## Problem: wafer gap in a nitride furnace

Silicon nitride is deposited from dichlorosilane and ammonia at 780 °C in a vertical hot-wall furnace. Coaxial wafers of diameter 300 mm are stacked with a face-to-face gap $d$.

**Data and model**

- The deposition rate is first order in the dichlorosilane concentration $c$. Each face consumes $kc$ per unit area and time, with an assumed $k=$ 0.5 cm/s at the furnace temperature.
- The diffusion coefficient of dichlorosilane in the process gas is an assumed $D=$ 3000 cm²/s at the furnace temperature and pressure.
- Both faces bounding a gap react with the same $k$. The gap is isothermal, without bulk flow or gas-phase reaction, and $c$ is uniform across its height.
- At the wafer edge, $r=R$, the concentration is held at $c_e$.

The nonuniformity is defined as $u=[c(R)-c(0)]/c(R)$, which equals the fractional edge-to-centre rate difference. The tolerance is $u\le e=$ 0.02.

**(a)** Derive the minimum gap for weak depletion and evaluate it.
**(b)** Find the minimum gap for wafers of diameter 200 mm at the same $k$, $D$ and $e$.
**(c)** Check the gap from (a) against the full solution of the diffusion model.

## Solution

**(a)** In steady state, diffusion inward through the cylinder of radius $r$ and height $d$ supplies the two faces inside it:

$$2\pi r d\,D\frac{dc}{dr}=2k\int_0^r c(s)\,2\pi s\,ds .$$

For weak depletion, $c(s)$ in the integral is replaced by $c_e$. The right side becomes $2\pi k c_e r^2$, so

$$\frac{dc}{dr}=\frac{k c_e r}{D d}.$$

Integration from $0$ to $R$ and division by $c_e$ give

$$u=\frac{kR^2}{2Dd}.$$

Setting $u\le e$ yields

$$\boxed{d\ge d_{\min}=\frac{kR^2}{2De}}$$

With $R=$ 15 cm,

$$d_{\min}=\frac{(0.5\ \mathrm{cm/s})(15\ \mathrm{cm})^2}{2(3000\ \mathrm{cm^2/s})(0.02)}=0.938\ \mathrm{cm}.$$

The minimum gap is **9.38 mm**.

**(b)** At fixed $k$, $D$ and $e$, $d_{\min}$ is proportional to $R^2$, hence to the diameter squared:

$$d_{\min}'=(9.38\ \mathrm{mm})\left(\frac{200\ \mathrm{mm}}{300\ \mathrm{mm}}\right)^2=4.17\ \mathrm{mm}.$$

The minimum gap is **4.17 mm**.

**(c)** Differentiating the balance in (a) with respect to $r$, without replacing $c$, gives

$$\frac{1}{r}\frac{d}{dr}\left(r\frac{dc}{dr}\right)=\frac{2k}{Dd}\,c .$$

The solution that is finite at $r=0$ and equals $c_e$ at $r=R$ is

$$c(r)=c_e\frac{I_0(\phi r/R)}{I_0(\phi)},\qquad \phi^2=\frac{2kR^2}{Dd},$$

where $I_0$ is the modified Bessel function of order zero. Since $I_0(0)=1$,

$$u=1-\frac{1}{I_0(\phi)}.$$

At $d=d_{\min}$, $\phi^2=4e$, so $\phi=$ 0.283 and $u=$ 0.01970. This is below the tolerance of 0.02, so the gap from (a) is sufficient.

The sign of the difference follows from the balance: $c$ increases with $r$, so $c\le c_e$, and the replacement in (a) overestimates consumption and therefore $u$. Solving $1-1/I_0(\phi)=e$ for the gap gives 9.23 mm, which is 1.5 % below the weak-depletion value.

The nonuniformity $u$ is plotted against the gap $d$ for wafers of diameter 300 mm, with $k=$ 0.5 cm/s and $D=$ 3000 cm²/s held fixed. The weak-depletion result and the full solution nearly coincide where they cross the tolerance, close to $d_{\min}$. Toward smaller gaps the weak-depletion result rises increasingly above the full solution.

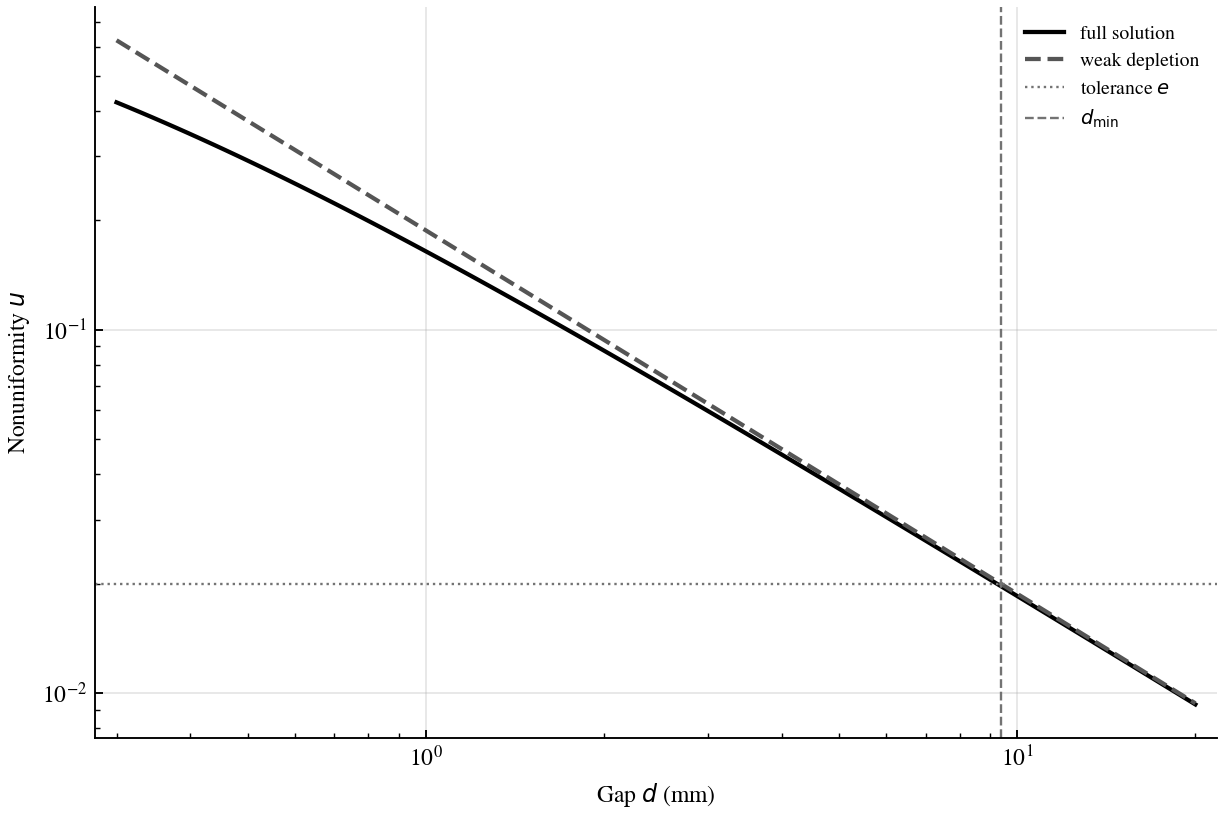

